Dear colleague,

When your laser releases a temporary carrier, it leaves heat in the plane where carrier and adhesive meet. I want to find how hot the adhesive becomes at a depth L below that plane, and when. Seven problems lead to the answer, and the last compares depths of 5 µm and 50 µm in a thick adhesive.

These are my premises. The carrier fills x < 0 and the adhesive fills x > 0, so "thick" means semi-infinite. Both start at one uniform temperature, and θ(x,t) is the rise above it. At t = 0 a heat Q per unit area appears in the plane x = 0, uniformly over that plane, so that heat flows along x. Q is the part of the laser energy that stays as heat; reflected or transmitted light and energy spent on decomposing a release layer are not counted in it.

The heat then moves by conduction, with the flux −k ∂θ/∂x of Fourier's law. Each material has a constant thermal conductivity k and a constant heat capacity per volume C, and takes up no latent heat or heat of reaction. The two stay in perfect thermal contact, which means that θ is continuous at x = 0. The results therefore describe a carrier that no gap has yet separated from the adhesive.

Within each material, conservation of energy gives

∂θ/∂t = D ∂²θ/∂x², with D = k/C.   (1)

Besides the diffusivity D I need the thermal effusivity

e = √(kC) = C√D = k/√D.   (2)

The letters a and c appended to a symbol label the adhesive and the carrier, as in Da, Ca, ea and ec. I write the exponential function as exp, so that e means an effusivity throughout.

Problem 1. One material with an insulated face

A single material fills x > 0. At t = 0 it receives a heat q per unit area at its face x = 0, and no heat crosses that face afterwards. Find θ(x,t), and find the fraction of q that lies deeper than L at time t.

Solution

The one length that can be formed from D and t is √(Dt), so the heated zone has a width proportional to √t. Its heat content is fixed, so its height has to fall as 1/√t. With a constant A, I therefore try

θ = (A/√t) exp[−x²/(4Dt)].

Differentiation gives

∂θ/∂t = θ [x²/(4Dt²) − 1/(2t)],

∂θ/∂x = −θ x/(2Dt),

∂²θ/∂x² = θ [x²/(4D²t²) − 1/(2Dt)].

The third line times D equals the first, so (1) is satisfied. The second line vanishes at x = 0, so the face is insulated. To fix A, integrate Cθ over the depth. The Gaussian integral of exp[−x²/(4Dt)] from 0 to ∞ is √(πDt), and the stored heat per area is CA√(πD) = Ae√π, independent of time. Setting this equal to q gives

θ(x,t) = [q/(e√(πt))] exp[−x²/(4Dt)].   (3)

The same integral taken from L to ∞, with the substitution z = x/(2√(Dt)), gives the complementary error function:

fraction of q deeper than L = erfc[L/(2√(Dt))].   (4)

For any L > 0 this fraction tends to zero as t → 0. All the heat thus starts at the face, as required. Notice that in (3) the face temperature, q/(e√(πt)), depends on the material through its effusivity, while the shape of the profile depends on its diffusivity.

Problem 2. How carrier and adhesive share the heat

Now put the heat Q at the interface of the two materials. Find the share that each receives and the temperature in the adhesive. Confirm the result by a method that does not presuppose its form.

Solution

Give the adhesive a share qa and the carrier a share qc, with qa + qc = Q, and let each evolve by (3), with |x| in place of x in the carrier. Both profiles have zero slope at x = 0, so the flux is continuous there for t > 0. The temperature is continuous if

qa/(ea√(πt)) = qc/(ec√(πt)).

The time cancels, so one fixed division of the heat meets this condition at every t > 0. The shares are in the ratio of the effusivities:

qa = fQ, qc = (1 − f)Q, with f = ea/(ea + ec).   (5)

Inserting qa in (3) gives the rise in the adhesive:

θ(x,t) = [Q/((ea + ec)√(πt))] exp[−x²/(4Da t)].   (6)

In the carrier the same expression holds with Dc in place of Da. Since the flux at x = 0 is zero for t > 0, the division is made at the instant of deposition, and neither side later returns heat to the other.

For the confirmation, let Θ(x,s) be the Laplace transform of θ, the integral of θ exp(−st) over time, with s > 0. Away from the source there is no initial rise, and (1) becomes sΘ = D ∂²Θ/∂x². The solutions that vanish far from the interface and share the value Θ₀ at x = 0 are

Θ = Θ₀ exp[−x√(s/Da)] in the adhesive,

Θ = Θ₀ exp[+x√(s/Dc)] in the carrier.

By (2), the transformed fluxes leaving the interface are ea Θ₀√s into the adhesive and ec Θ₀√s into the carrier. Their sum must equal the transform of the instantaneous source, which is Q. Hence Θ₀ = Q/[(ea + ec)√s]. For a distance y ≥ 0 we have the transform pair

exp[−y√(s/D)]/√s ↔ exp[−y²/(4Dt)]/√(πt),   (7)

and it returns (6). No constant was left free, so (6) is the one solution whose transform exists and vanishes far from the interface.

Problem 3. The time and height of the peak

Follow the temperature at a fixed depth L > 0 in the adhesive. When is it highest, and how large is the rise then?

Solution

Two factors in (6) compete. The exponential grows with time as heat reaches the depth L, and the prefactor falls as the heat spreads. The time derivative from Problem 1, taken at x = L, can be written

∂θ/∂t = θ [L²/(2Da) − t]/(2t²).

Since θ is positive, the derivative is positive before, and negative after, the time

tp = L²/(2Da).   (8)

There is thus a single maximum. At that time the exponent in (6) is −L²/(4Da tp) = −1/2, and √(πtp) = L√(π/(2Da)). The peak rise is

θp = √(2/π) exp(−1/2) Q√Da/[(ea + ec)L].

By (2), √Da = ea/Ca, which brings us to the result I am after:

θp = γ Q ea/[(ea + ec) Ca L],   (9)

with γ = √(2/π) exp(−1/2) = 0.484.

You can read (9) as a product of three factors. The first is fQ, the heat that enters the adhesive. The second is 1/(Ca L), which turns that heat into the rise it would cause if spread evenly over a layer of thickness L. The third is γ, which accounts for the actual profile. That γ is less than 1 follows from two features of the profile at t = tp. By (4), a fraction erfc(1/√2) = 0.317 of the adhesive's heat has already passed beyond L. Within the layer, moreover, the plane x = L is the coolest, the interface being warmer by the factor exp(1/2) = 1.65.

The peak time contains no property of the carrier and does not depend on Q. The peak height depends on the carrier through f, so a carrier of higher effusivity lowers the peak at every depth by one common factor. The conductivity of the adhesive also enters the height through f: raising ka at fixed Ca raises ea, and the peak comes both earlier and higher. For given materials, the height falls as 1/L and the delay grows as L².

Problem 4. The shape of the temperature trace

Express the trace at depth L in terms of θp and tp. How long does the rise stay above half its peak? What could you deduce from a reading of θp and tp at a known depth?

Solution

Put τ = t/tp. By (8), the exponent in (6) is −1/(2τ). Dividing (6) by its value at τ = 1 removes Q and all material constants:

θ(L,t)/θp = g(τ) = τ^(−1/2) exp[(1 − 1/τ)/2].   (10)

Traces taken at different depths therefore fall on one curve when each is scaled by its own peak height and peak time.

Set g = 1/2 and take logarithms. The condition becomes

ln τ + 1/τ = 1 + 2 ln 2.

The function g rises from 0 to 1 and then falls back toward 0, so there is one root on each side of τ = 1. Solving numerically gives τ₁ = 0.271 and τ₂ = 9.82. The rise stays above half its peak for a time

(τ₂ − τ₁) tp = 9.55 tp.

The trace is lopsided. It climbs from half height to the peak in 0.729 tp, and takes 8.82 tp to fall back to half height. At large τ the exponential in (10) tends to exp(1/2), and the trace decays as 1/√t.

For your reading, solve (8) for the diffusivity and evaluate (6) at the peak:

Da = L²/(2tp), Q/(ea + ec) = exp(1/2) θp √(πtp).   (11)

The timing gives Da without any knowledge of the deposited heat. The height then gives the ratio Q/(ea + ec). Because (6) contains Q and the effusivities in this ratio alone, further traces in the thick adhesive cannot separate Q from ea + ec. They do give you a test of the premises, since (11) requires the product θp√tp to be the same at every depth.

Problem 5. A pulse of finite duration

Replace the instantaneous source by one that delivers the same Q at a constant rate between t = 0 and t = t₀. Show that (9) is an upper bound on the peak at depth L, and find the leading correction for t₀ ≪ tp. Find also the highest rise at the interface, where (6) diverges as t → 0.

Solution

Equation (1) and the interface conditions are linear, and their coefficients do not depend on time. Each interval dt′ of the pulse therefore acts as an instantaneous source of strength Q dt′/t₀, and the responses add. The rise at time t is the mean of (6) over the window from t − t₀ to t, with (6) taken as zero at negative times. A mean cannot exceed the largest value being averaged, so the peak at depth L is at most θp, whatever the duration.

For the correction, expand (10) about its maximum. We have ln g = −(1/2) ln τ + 1/2 − 1/(2τ). At τ = 1 this function and its first derivative vanish, and its second derivative is −1/2. Hence

g = 1 − (τ − 1)²/4 + terms of third and higher order.

In units of tp the window has the width w = t₀/tp. If its centre is at τm, the mean of (τ − 1)² over it is (τm − 1)² + w²/12. The mean of g is then, to second order,

1 − (τm − 1)²/4 − w²/48.

This is largest when the window is centred on τm = 1. The peak thus occurs at t = tp + t₀/2, to first order in t₀, and its height is

θp (1 − w²/48)   (12)

to second order in w. The cubic term of g moves the best centre by an amount of order w² and changes the height at order w⁴, so it leaves (12) intact. If you count time from the middle of the pulse, the duration has no first-order effect on either the time or the height of the peak.

At the interface, (6) reduces to Q/[(ea + ec)√(πt)]. Its mean over the window is

2Q√t/[(ea + ec) t₀√π] for t ≤ t₀,

2Q[√t − √(t − t₀)]/[(ea + ec) t₀√π] for t > t₀.

The first expression rises with time and the second falls. The interface is hottest at the end of the pulse, with the rise

θi = 2Q/[(ea + ec)√(πt₀)].   (13)

Shortening the pulse at fixed Q therefore raises the interface peak as 1/√t₀, while the peak at depth L stays below the fixed ceiling (9).

Problem 6. How thick the adhesive has to be

Return to the instantaneous source. Let the adhesive end at x = H, in perfect thermal contact with a semi-infinite wafer of constant properties and effusivity ew. The carrier remains semi-infinite. Bound the change in the rise at a depth L < H. What happens if the plane of interest is the wafer surface itself?

Solution

Use the transform of Problem 2, with p = √(s/Da). In the adhesive both exponentials are now allowed, and I write their combination as

Θ = B {exp(−px) + r exp[−p(2H − x)]}.

In the wafer the transform decays with depth, so its transformed flux is ew√s times its transformed temperature. On the adhesive side of x = H the same ratio is ea√s (1 − r)/(1 + r). Temperature and flux are continuous, so the two ratios are equal, and

r = (ea − ew)/(ea + ew).

At x = 0 the transformed temperature is B[1 + r exp(−2pH)]. The carrier takes ec√s times this as its flux, and the adhesive takes ea√s B[1 − r exp(−2pH)]. Setting the sum equal to Q gives

B = Q/{(ea + ec)√s [1 − ρr exp(−2pH)]},

with ρ = (ea − ec)/(ea + ec).

Effusivities are positive, so |r| < 1 and |ρ| < 1. We may expand B as a geometric series and invert it term by term with (7). With the abbreviation G(y) = exp[−y²/(4Da t)], the rise in the adhesive is

θ = [Q/((ea + ec)√(πt))] Σ (ρr)ⁿ [G(2nH + x) + r G(2nH + 2H − x)],   (14)

where n runs from 0 to ∞. The first term, G(x), reproduces (6). The others have the form of sources at the distances 2mH − x and 2mH + x, with m = 1, 2, 3, …, and each has a weight of magnitude less than 1.

Put x = L and h = H/L, and keep τ = t/tp with tp from (8). Relative to the first term, these further Gaussians are

G(2mH ± L)/G(L) = exp[−2mh(mh ± 1)/τ].

Since mh ± 1 ≥ h − 1 > 0, each is at most the m-th power of

ε = exp[−2h(h − 1)/τ].

There are two for each m. Summing the geometric series shows that the relative change η of the rise, measured against (6), obeys

|η| ≤ 2ε/(1 − ε).   (15)

This bound holds for any effusivities of wafer and carrier. It tightens as h grows and loosens as τ grows. An adhesive that meets a given tolerance in (15) at the peak can therefore miss it on the tail of the trace.

At the wafer surface, L = H, the bound does not apply, and we return to (14). The two Gaussians in each bracket coincide. At t = tp the rise is

θp (1 + r) Σ (ρr)ⁿ exp[−2n(n + 1)],   (16)

where 1 + r = 2ea/(ea + ew). For ew = ea we have r = 0 and recover θp. For ew ≫ ea the factor 1 + r tends to zero and the wafer holds its surface close to the starting temperature. The depth L in (9) thus denotes a plane inside a thick adhesive; for the surface of a wafer with a different effusivity you need (14).

Problem 7. Depths of 5 µm and 50 µm compared

Take a deposited heat Q = 20 mJ/cm². For the materials I assume round model parameters, so the numbers below belong to this model. The polymer adhesive has an assumed ka = 0.2 W/(m K) and Ca = 1.6 J/(cm³ K). The carrier has an assumed kc = 1 W/(m K) and Cc = 2 J/(cm³ K).

(a) Find the effect of a pulse duration t₀ = 100 ns on the peaks at the two depths, and the highest rise at the interface.

(b) Test the premise of thickness for an adhesive with H = 150 µm on a model wafer with an assumed kw = 100 W/(m K) and Cw = 1.6 J/(cm³ K).

(c) For the instantaneous source and the thick adhesive, compare the traces at the two depths. Which depth stays within an allowed rise of Δ = 1 K?

Solution

From (1) and (2), the adhesive has Da = 0.125 mm²/s. The effusivities, in units of W √s/(m² K), are ea = 566 and ec = 1410. By (5) the adhesive takes the fraction f = 0.286 of the heat, or 5.71 mJ/cm², and the carrier takes the larger share. By (8) the peak times are 0.100 ms at 5 µm and 10 ms at 50 µm.

(a) The ratio w = t₀/tp is 0.0010 at the shallow plane and 1.0 × 10⁻⁵ at the deep one. By (12) the pulse duration lowers the two peaks by the fractions 2.1 × 10⁻⁸ and 2.1 × 10⁻¹². Both lie below one part in a million, so the instantaneous source serves for the three figures I quote. At the interface, (13) gives a highest rise of θi = 360 K.

(b) The model wafer has ew = 1.26 × 10⁴ W √s/(m² K), which gives r = −0.914, and the carrier gives ρ = −0.429. For the deep plane h = 3.0, and (15) limits the relative change of the rise at t = tp to 1.2 × 10⁻⁵. For the shallow plane h = 30, and the bound stays below that figure at all times up to τ₂ tp. At both depths this adhesive is thick enough for (9) to give the rise at tp within that tolerance.

The tail at the deep plane does feel the wafer. At t = τ₂ tp the sum (14) lies 24 percent below the value for a semi-infinite adhesive, so the trace has dropped through half height before that time. If instead the adhesive ended at the depth of interest, with the same wafer directly behind it, (16) would give a rise at tp of 0.0862 θp, for either depth.

(c) For the thick adhesive, (9) gives the product θp L = γfQ/Ca = 17.3 K µm. Dividing by each depth, and taking the half-height times from Problem 4, we obtain:

Depth L (µm) | 5 | 50
Peak rise θp (K) | 3.46 | 0.346
Peak time tp (ms) | 0.100 | 10
Half height, rising (ms) | 0.0271 | 2.71
Half height, falling (ms) | 0.982 | 98.2
Time above half height (ms) | 0.955 | 95.5

The peak falls steadily with depth, so the rise stays within Δ at all times for planes at or beyond

L* = γfQ/(Ca Δ) = 17.3 µm.

The shallow plane lies above this depth and exceeds the allowed rise; the deep plane lies below it and stays within it. Solving (9) for the heat instead gives the largest admissible value, Q = Δ Ca L/(γf). It is 5.79 mJ/cm² if you must protect the plane at 5 µm, and 57.9 mJ/cm² for the plane at 50 µm.

The trace at L* = 17.3 µm just touches the allowed rise of 1 K, while the one at 5 µm climbs well past it and the one at 50 µm stays under it. All three curves show (6) for the thick adhesive with Q = 20 mJ/cm², on a logarithmic time axis. You can see the peak come later and lower as the depth grows, and the traces merge at long times, when the exponential in (6) approaches 1 at each depth.

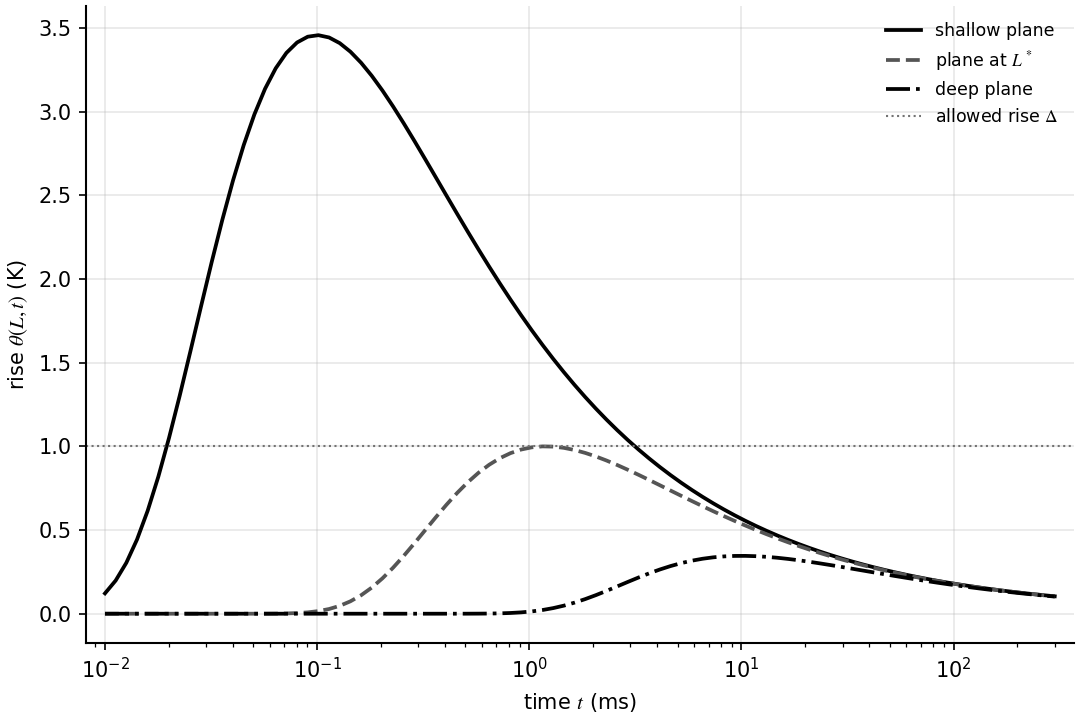

In this model, then, the adhesive at 5 µm peaks at a rise of 3.46 K after 0.100 ms, and the adhesive at 50 µm peaks at 0.346 K after 10 ms. The deeper peak is lower by a factor of 10, and it comes later and lasts longer by a factor of 100. Q and the material constants cancel from these ratios, so you can carry them over to any thick carrier and adhesive that meet the premises of (8) and (9).

With best regards